# Which magnet for the Corbino disk?

Purpose: find out whether the surface electrons of an InAs-like layer have one mobility or an equal pair at ±6 % around it. A Corbino disk gives only $\sigma_{xx}$. Two magnets are free, one reaching 1.5 T and the other 2 T.

The curves are for a classical two-carrier model with rough layer values. The surface electrons have mobility $|m| = 0.5$ m²/Vs and carry 20 % of the zero-field conductivity. Noise is 0.1 % of that conductivity in each component, with 61 readings.

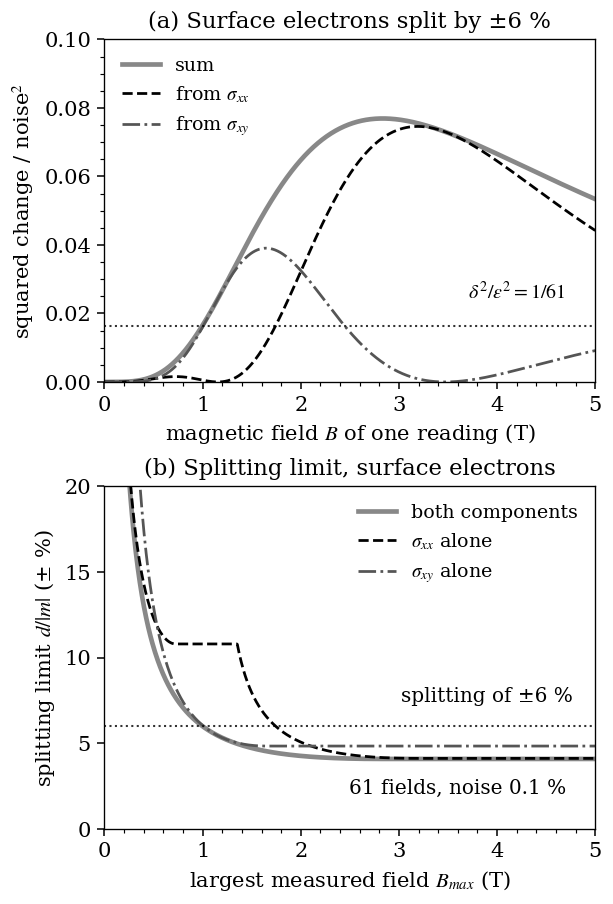

The dashed curve in (b) has a shelf. It falls steeply, runs flat from roughly 0.7 to 1.35 T, then falls again. Over that stretch, nearly doubling the field buys no resolution in $\sigma_{xx}$. The grey curve for both components passes straight through.

## Where the shelf comes from

The limit in (b) depends on the largest change at any single field within range. So I followed the dashed curve in (a): a tiny bump, a return to zero, then the real rise. Until that rise overtakes the bump, a larger range contains no larger change.

If this is right, the bump must set the shelf's height. It reaches about a tenth of the dotted line. The change in conductivity grows as the square of the splitting, so the squared change grows as its fourth power. Lifting the bump to the line therefore needs a splitting of

$$6\,\% \times 10^{1/4} \approx 10.7\,\%.$$

I laid a ruler along the shelf in (b), and the height fits.

Why does $\sigma_{xx}$ go blind at all? For small splittings, the change in $\sigma_{xx} + i\sigma_{xy}$ is proportional to $B^2/(1 - imB)^3$, with $m$ the signed mobility. The cube turns its phase by three times the Hall angle $\theta = \arctan(|m|B)$. At $\theta = 30°$ the phase has turned by 90°, and the whole change sits in $\sigma_{xy}$:

$$B = \frac{\tan 30°}{0.5\ \text{m}^2/\text{Vs}} \approx 1.15\ \text{T}.$$

That is where the dashed curve touches zero. The same rule gives two more checks in (a). At 45° the components must share the change equally, which puts a crossing at 2 T. At 60° it is the turn of $\sigma_{xy}$ to vanish, at 3.46 T. Both are there.

For another carrier, the blind field of $\sigma_{xx}$ moves to $0.58/|m|$.

## Choosing

The dotted line in (a) is the first hurdle. If all 61 readings stay below it, the predictions for one mobility and for the pair lie less than one standard deviation apart, taking all readings together.

Follow the dashed curve to its crossing with that line. The crossing falls between my two magnets. With 61 readings the 1.5 T magnet is out, however I distribute them.

At 2 T the dashed curve stands near 0.032. With all readings there,

$$\sqrt{61 \times 0.032} \approx 1.4$$

standard deviations. That clears the hurdle but doesn't answer the question: even the best choice between the two would be wrong about one time in four. To be wrong only one time in twenty, I need 3.3 standard deviations, hence

$$\frac{3.3^2}{0.032} \approx 340$$

independent readings at 2 T. At 1.5 T, where the curve stands near 0.005, it would take over 2000. Evenly spaced fields would also cost far more readings, since most would lie where the dashed curve is still under the dotted line.

A Hall bar would change the choice. With both components at the same noise, the grey curve in (a) meets the dotted line already near 1 T, almost entirely through $\sigma_{xy}$. At 1.5 T it stands near 0.043, so about 250 readings of both components would do, and the smaller magnet would suffice.

One condition comes with either choice: these distances hold the mean mobility, the shares and the bulk electrons fixed. A free fit can absorb much of the splitting. Even for ±10 %, with both components measured at 61 evenly spaced fields up to 4 T, refitting two single-mobility carriers leaves a distance of only 0.85.

**Decision:** for the Corbino disk, the 2 T magnet, with about 340 readings at full field instead of 61, and only if the other parameters can be pinned down independently. Without that, neither magnet should be booked for this question.